# Sawtooth beside the mid-plane of an etched wall

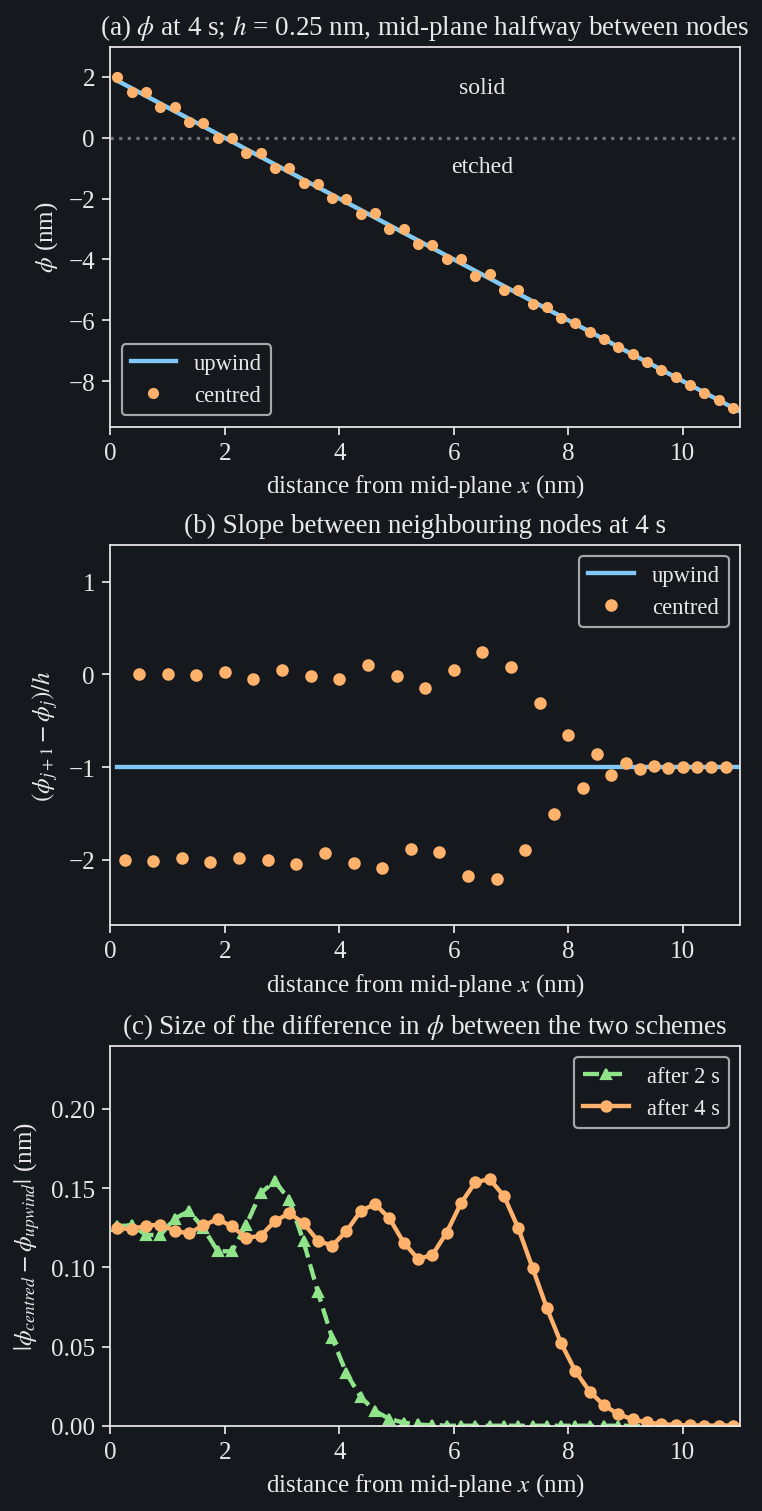

Test case: a model wall 20 nm thick, etched from both faces at a constant $F = 2$ nm/s. The function $\phi$ is positive in solid and negative in etched space, so the surface is wherever $\phi = 0$. It starts as the distance to the nearer face and should fall everywhere at 2 nm/s. I ran two versions that differ only in how they take the slope of $\phi$. "Upwind" uses the larger drop to a neighbour, and for this wall it gives the exact answer at the nodes. "Centred" uses the difference between the two neighbours, divided by $2h$, where $h$ is the node spacing.

At first glance at (a), I would have passed both. Then I noticed that the orange dots on the left come in pairs: two at the same height, a drop, two more at the same height. It is a staircase. Beyond about 9 nm the dots lie on the blue line.

Panel (b) makes it stark. The slope should be −1 everywhere. Near the mid-plane the centred run gives roughly 0, −2, 0, −2, and hardly ever −1.

**Why doesn't the scheme correct this?** Because it can't see it. The centred difference at a node averages the slopes on its two sides, and the average of 0 and −2 is −1. Each node therefore falls at very nearly the right speed while sitting at the wrong height.

**Why 0 and −2, and not some other pair?** The mid-plane lies halfway between two nodes, which mirror each other and have equal $\phi$. The slope between them is always 0. For the first node to fall at $F$, its two slopes must average −1, so the next one has to be −2. The one after that must be 0, and so on outward. The flat top dictates the whole staircase.

That fixes the height error too. If nodes are alternately too high and too low by $a$, the slope is off by $2a/h$. Here it is off by 1, so

$$a = \frac{h}{2} = \frac{0.25\ \text{nm}}{2} = 0.125\ \text{nm}.$$

The left-hand part of (c) wavers about that level at both times.

**What bothers me is the direction.** In this etch, news travels inward: a point is removed when the surface arrives from outside. The mid-plane should have no say in what happens at $x = 6$ nm. Yet in (c) the disturbed region has spread outward between the green curve and the orange one.

My first guess was that the error leaks outward by something like diffusion. That can be tested. I take the edge to be where each curve falls through half the plateau, about 0.06 nm. Green crosses there near 3.8 nm, orange near 7.8 nm. Diffusive spreading would multiply the distance by $\sqrt2$ when the time doubles, putting the second edge near 5.4 nm. At 5.4 nm the orange curve is still above 0.10 nm. So it isn't diffusion. The edge has moved

$$\frac{7.8 - 3.8}{4 - 2} = 2\ \text{nm/s},$$

which is the etch speed, pointing the wrong way.

That coincidence needs a reason. Let $\delta_j$ be the error in $\phi$ at node $j$, counted outward. As long as $\phi$ falls from each node's inner neighbour to its outer one, as it does throughout (b), the centred scheme gives

$$\frac{d\delta_j}{dt} = \frac{F}{2h}\,(\delta_{j+1} - \delta_{j-1}).$$

A smooth error obeying this drifts inward at $F$, as it should. But ours alternates in sign, so write $\delta_j = (-1)^j A_j$. Both neighbours carry the opposite sign to node $j$, and the equation becomes

$$\frac{dA_j}{dt} = -\frac{F}{2h}\,(A_{j+1} - A_{j-1}).$$

It is the same equation with the sign of $F$ reversed. A smooth envelope $A$ travels *outward* at $F$, and the size of that envelope is what (c) plots. The mesh carries zigzags backwards at full speed.

The source is the top itself. At the start, the first node has slopes 0 and −1, which average −½, so it sets off at half speed. It ends up too high, and the zigzag runs out from there.

**Does 0.125 nm matter?** For the wall thickness, not much. For anything built from neighbouring differences, yes. Halving $h$ would halve the height error, but the argument for 0 and −2 never used the value of $h$, so the slopes would stay just as wrong. The surface itself also gets muddled. In (a), two dots appear to sit on the dotted line, either side of $x = 2$ nm. Their values are −0.005 nm for the inner one and +0.001 nm for the outer. The scheme has etched the inner node and left the outer one solid, the reverse of the true order.

Note to self before anyone calls this tolerable: halfway between nodes is a kind placement. Put a node exactly on the mid-plane and its two neighbours are equal by symmetry. The centred slope there is zero, and that node never etches at all, however fine the mesh.